Dear colleague,

Take an O vacancy in CeO₂ and divide the infinite crystal around it into an inner region I, with coordinates x, and an outer region II, with displacements ξ from the perfect-lattice sites. The energy of the defect is

E = E1(x) + E12(x, ξ) + E2(ξ).   (1)

If E2 is harmonic and region II sits at its equilibrium ξ̄, then

E2(ξ̄) = −½ ξ̄·g,  g = ∂E12/∂ξ at ξ̄,   (2)
E = E1(x) + E12(x, ξ̄) − ½ ξ̄·g.   (3)

The force constants of region II have left the energy expression. They have not left the problem, because ξ̄ depends on them. Equation (3) spares you the force constants once ξ̄ is known, and for a charged defect in a cubic crystal the permittivity supplies what is needed of ξ̄ far away. The relaxation of the far ions then contributes

W = −(q²/(8πε₀)) Σ_j M_j v/r_j⁴,  Σ_cell M_j = (1 − 1/ε)/(4π).   (4)

Here q is the net charge of the defect relative to the perfect lattice, r_j the distance of ion j from the defect, v the volume of the primitive cell, and ε the static relative permittivity. The first sum runs over the far ions, the second over the ions of one cell. Units are SI. I derive (2) to (4) twice and then put in numbers.

CONVENTIONS

Equation (2) needs an E2 without a term linear in ξ, and the energy must be divided accordingly. Let the crystal have the potential energy

U = U1(x) + V(x, ξ) + U2(ξ),

where V is the interaction between the regions. Write x₀ for the perfect region I, with its O ion present. The perfect crystal is in equilibrium at x = x₀, ξ = 0, so the forces on region II cancel there:

∂V(x₀, ξ)/∂ξ + ∂U2/∂ξ = 0 at ξ = 0.

Neither term need vanish alone. I therefore define

E1(x) = U1(x) − U1(x₀),
E12(x, ξ) = V(x, ξ) − V(x₀, ξ),
E2(ξ) = U2(ξ) + V(x₀, ξ) − U2(0) − V(x₀, 0).

The three add up to U(x, ξ) − U(x₀, 0), the energy relative to the perfect crystal, with the removed ion at rest at infinity. E2 is the cost of distorting region II around a perfect region I. It vanishes at ξ = 0 together with its gradient, so its expansion starts with the quadratic term. E12 is the change of the interaction when the perfect region I is replaced by the defective one.

The vector ξ contains every coordinate of region II that can respond. In a shell model these are the displacements of cores and of shells, so that electronic polarisation is included.

ROUTE ONE: FORCE BALANCE AND DIPOLES

Step 1. Write the harmonic energy with a symmetric, positive definite matrix A of force constants:

E2(ξ) = ½ ξ·Aξ.

Its gradient is Aξ. At fixed x, equilibrium of region II means that the derivative of (1) with respect to ξ vanishes:

g + Aξ̄ = 0.

Take the scalar product with ½ ξ̄:

½ ξ̄·Aξ̄ = −½ ξ̄·g.

The left side is E2(ξ̄), which proves (2). Substitution in (1) gives (3). Apart from differentiability at ξ̄, nothing has been assumed about how E12 depends on ξ; it may contain exponential repulsions as well as Coulomb terms.

Step 2. Now let the ions of region II be far enough away for the short-range forces of region I to be dropped. What remains is the electric field of the changed region I. Keep its monopole:

ℰ₀(r) = q r̂/(4πε₀r²).

The displaced ions inside region I add no charge. If their polarisation is spherically symmetric, Gauss's law gives it no field outside region I, and q alone sets ℰ₀.

Let μ_j be the dipole moment that the displacements produce on ion j. It is linear in ξ. To first order in the displacements,

E12(x, ξ) − E12(x, 0) = −Σ_j μ_j·ℰ₀(r_j).

For a function linear in ξ, the product ξ·∂E12/∂ξ equals this same sum. Equation (2) therefore gives

E2(ξ̄) = +½ Σ_j μ_j·ℰ₀(r_j).

The interaction of the far dipoles with one another is part of E2, which is why the bare field ℰ₀ appears here and not the screened one. Adding the two contributions, the relaxation of region II changes the energy by

W = E12(x, ξ̄) − E12(x, 0) + E2(ξ̄) = −½ Σ_j μ_j·ℰ₀(r_j).   (5)

Half of the energy gained from the field is spent on distorting the lattice.

Step 3. The dipoles follow from the permittivity. In a cubic crystal ε is a scalar, and the field around the charge is radial. Gauss's law for the displacement field gives

D = q r̂/(4πr²).

The macroscopic field is ℰ = D/(ε₀ε), so the polarisation is

P = D − ε₀ℰ = (1 − 1/ε) q r̂/(4πr²).

P is the dipole moment per volume, so the moments in one cell add up to vP. In fluorite, the Ce site has cubic and the O site tetrahedral symmetry. Either symmetry reduces a second-rank response tensor to a scalar. If long-range elastic displacements are neglected, each ion's moment is therefore parallel to the local radial direction. Write it as

μ_j = q M_j v r̂_j/r_j²,   (6)

with one constant M_j for each sublattice. Summing (6) over a cell whose size is small compared with r, and equating the result to vP, gives

Σ_cell M_j = (1 − 1/ε)/(4π).

Step 4. Insert (6) and ℰ₀ in (5):

W = −½ Σ_j (q M_j v/r_j²)(q/(4πε₀r_j²)) = −(q²/(8πε₀)) Σ_j M_j v/r_j⁴.

This is (4).

ROUTE TWO: A LOADING CYCLE AND FIELD ENERGY

This route uses work and energy conservation. It needs neither the matrix A nor the moments of single ions.

Step 1. Start from the perfect crystal and reach the relaxed defect in three stages.

Stage a. Keep region I perfect. Apply external forces λF to the coordinates of region II and raise λ slowly from 0 to 1. A harmonic system responds linearly, so the displacements are λξ̄ if F is the load that produces ξ̄ at λ = 1. The work done is

∫₀¹ λF·ξ̄ dλ = ½ F·ξ̄.

With region I perfect, the energy of the crystal is E2 alone, so this work equals E2(ξ̄).

Stage b. Clamp region II at ξ̄ and turn the perfect region I into the defective one with coordinates x. By the definitions above, the energy changes by E1(x) + E12(x, ξ̄). The clamps do not move and do no work.

Stage c. Remove the clamps and the external load. Region II stays at ξ̄ if the new region I exerts on it the force which the load exerted before. The new force is −∂E12/∂ξ, so the condition is

F = −g.

Nothing moves in this stage, and no work is done.

The sum of the three stages is

E = ½ F·ξ̄ + E1(x) + E12(x, ξ̄) = E1(x) + E12(x, ξ̄) − ½ ξ̄·g.

This is (3), and stage a together with F = −g is (2).

Step 2. For the far part, compare two states of the medium around the same fixed charge q. In the first, region II is frozen at its perfect-lattice sites, electrons included. In the second it has relaxed. The difference of their energies is W.

The energy density needed to build up the field in a linear medium is the integral of ℰ·dD from zero to the final D. With ℰ = D/(ε₀ε) this is

u_relaxed = D²/(2ε₀ε).

A frozen lattice has no response, so the change of field caused by the defect obeys ℰ = D/ε₀, and

u_frozen = D²/(2ε₀).

Both states have the same D = q/(4πr²), because Gauss's law and spherical symmetry determine D from q alone. The relaxation therefore changes the energy density by

u_relaxed − u_frozen = −(1 − 1/ε) D²/(2ε₀) = −(1 − 1/ε) q²/(32π²ε₀r⁴).

Step 3. Multiply by v to obtain the energy of one cell at distance r:

w_cell = −(q²/(8πε₀)) · [(1 − 1/ε)/(4π)] · v/r⁴.

Distribute the bracket over the ions of the cell in shares M_j, and evaluate each share at the position of its own ion. To leading order in the ratio of cell size to r, this leaves w_cell unchanged for any choice of shares with the stated sum. Summing over the cells of region II gives (4).

As a check on the prefactor, let region II be a continuum outside a sphere of radius R. The sum of v/r⁴ becomes the integral of 4πr² dr/r⁴ from R to infinity, which is 4π/R, and

W = −(q²/(8πε₀R))(1 − 1/ε).   (7)

This is the Born energy of a charge in a spherical cavity, without the part that exists in vacuum. It vanishes for ε = 1, as it must when nothing can respond.

WHAT EACH ROUTE ASSUMES

Both routes assume that the perfect crystal is in stable equilibrium, that region II stays within the harmonic range of E2, and that E12 is differentiable in ξ at ξ̄. For (4), both assume a cubic crystal, a linear static response, a spherically symmetric field of net charge q, and distances large compared with the cell. Both also take E12 as linear in the displacements of the far ions and drop the short-range forces of region I on them.

Route one assumes in addition that each sublattice has a site symmetry that makes its response a scalar, and it neglects long-range elastic displacements. In return, M_j acquires a meaning: it is the dipole moment of ion j in units of qv/r_j².

Route two assumes in addition:
– The load can be applied slowly enough for region II to pass through equilibrium states, so that the work is stored without loss.
– The field energy of a continuous medium can be assigned to cells. The M_j are then weights of an energy, and the argument fixes their sum but not the individual values.

The permittivity has to be the static one in both routes, because the ions are allowed to reach equilibrium. If the electrons alone respond while the ions stay in place, the same algebra holds with the high-frequency permittivity.

TWO CONSEQUENCES FOR USING THE EXPRESSION

First, the forces on region I. Let ξ̄(x) follow x. By the chain rule,

dE/dx = ∂E1/∂x + ∂E12/∂x + (∂E12/∂ξ + ∂E2/∂ξ)·dξ̄/dx.

The bracket vanishes at equilibrium, so the force comes from the explicit x-dependence of E1 and E12 in (1). You do not get it by differentiating (3) with respect to x at fixed ξ̄. The extra term −½ ξ̄·g also depends on x, and its partial derivative would be left over. For the model E12 = −x f ξ with one coordinate ξ and a constant f, the correct derivative of E12 is −f ξ̄, while (3) at fixed ξ̄ gives −½ f ξ̄, half of it. So find x from the balance of forces, and use (3) afterwards for the energy.

Second, the effect of an error δ in ξ̄. Equation (1) is stationary in ξ, so the error changes it in second order. Equation (3) is not stationary. Its change is

½ δ·(g − Hξ̄) + terms of second order,

where H is the matrix of second derivatives of E12 with respect to ξ. For the far ions, where E12 is linear, H vanishes and the change is ½ δ·g. This is the price of removing the force constants: the energy from (3) inherits errors of the displacements in first order.

NUMBERS FOR THE O VACANCY IN CeO₂

Take the doubly positive vacancy, q = +2e. The static permittivity follows from compiled data. The primitive cell holds one Ce and two O ions, hence three acoustic and six optical branches at zero wave vector. Inversion at the Ce site exchanges the two O ions. Optical patterns in which the O ions move oppositely are even under this inversion and carry no dipole. This leaves one polar triplet, and for one undamped polar mode the Lyddane–Sachs–Teller relation reads

ε = ε∞ (ω_LO/ω_TO)².

With ε∞ = 5.31 (compiled value, "Toward a consistent prediction of defect chemistry") and wavenumbers of 595 cm⁻¹ for LO and 272 cm⁻¹ for TO (compiled values, SRNL-STI-2020-00011), this gives ε = 25.4. The sum of the M_j over a cell is then M = 0.0764.

The lattice constant is a = 5.411 Å (compiled value, Stimac 2024). Let region I contain the ions closer to the vacancy than a, and let (4) describe all the others. This is a model with a small region I, chosen so that the sum can be followed by hand.

Measure positions from the vacancy in units of b = a/2. The O sites are then all triples of integers. The Ce sites have half-odd coordinates, but they occupy half of these positions: inversion through the vacancy carries each Ce site to an empty one at the same distance. The Ce sum is therefore half the sum over all half-odd triples.

Let n be the distance in units of b. The complete sums of 1/n⁴ follow from

1/n⁴ = π² ∫₀^∞ s exp(−πn²s) ds.

The exponential factorises into the three coordinates. Define three sums over all integers k:

θ(s) = Σ exp(−πk²s),
θ_h(s) = Σ exp(−π(k + ½)²s),
θ_a(s) = Σ (−1)^k exp(−πk²s).

Poisson summation gives θ(s) = s^(−1/2) θ(1/s) and θ_h(s) = s^(−1/2) θ_a(1/s). Use these relations for s between 0 and 1, and substitute 1/s for s there. The sum over the integer triples without the origin, T_O, and the sum over all half-odd triples, T_h, become

T_O = π² { 3/2 + ∫₁^∞ (s + s^(−3/2)) [θ(s)³ − 1] ds },
T_h = π² { 2 + ∫₁^∞ ( s θ_h(s)³ + s^(−3/2) [θ_a(s)³ − 1] ) ds }.

Now remove the ions of region I. They are 6, 12 and 8 O ions at n² = 1, 2 and 3, and 4 and 12 Ce ions at n² = 3/4 and 11/4:

S_O = T_O − (6 + 12/4 + 8/9) = 6.64,
S_Ce = ½T_h − (4/(3/4)² + 12/(11/4)²) = 3.16.

Let the Ce ion carry the fraction f of M, and each O ion half of the rest. With v = a³/4 = 2b³,

Σ_j M_j v/r_j⁴ = (2M/b) [ f S_Ce + ½(1 − f) S_O ].

The moments of both kinds of ion are taken to point along the field, so f lies between 0 and 1. The energy is linear in f, and its values at the two ends bracket all others:

f = 0 (all on O): W = −5.41 eV,
f = 1 (all on Ce): W = −5.14 eV.

The continuum formula (7) with R = a gives −5.11 eV, and both ends lie within a tenth of it. In the case f = 0, the interaction with the field contributes −10.8 eV and the distortion of region II costs 5.41 eV, in the ratio required by (2).

These numbers are the relaxation energy of region II in the model.

The energy from (1) has its minimum at the equilibrium displacements, where the straight line from (3) crosses it. Plotted is the energy change relative to an undisplaced region II for q = +2e and f = 0, with region I held fixed and all displacements of region II multiplied by a common factor t. Displacements that are too large by 10 % lower the energy from (3) by 0.54 eV, but raise that from (1) by only 0.054 eV.

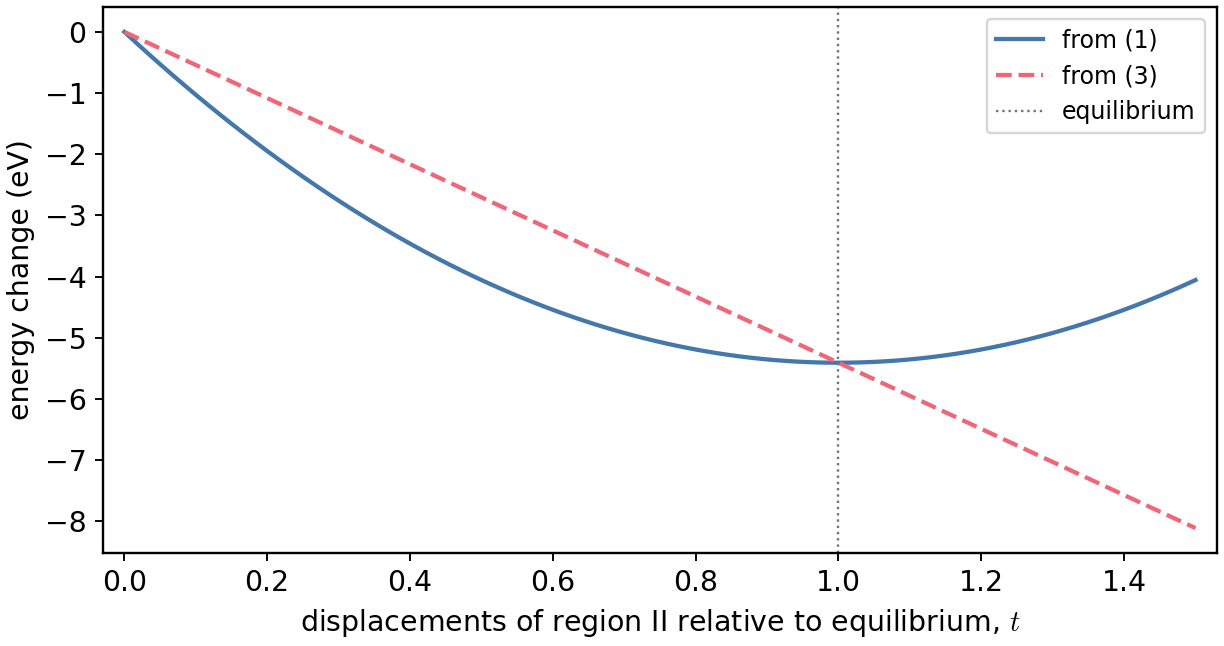

The far part matters for charge transition levels because it grows as q². Suppose the singly positive vacancy keeps its extra electron inside region I, with the same M_j and the same division into regions. Its far part is then W/4, where W belongs to the doubly positive state. The formation energies of the two states contain the Fermi level μ as +μ and +2μ, so they are equal at

μ = E(+1) − E(+2).

The far part contributes W/4 − W = −¾W to this level. That is 4.05 eV for f = 0 and 3.86 eV for f = 1. Both exceed the compiled O 2p to Ce 4f gap of 3 eV (Tran 2019). In this model, leaving out the relaxation of region II would lower the calculated level by more than the whole gap.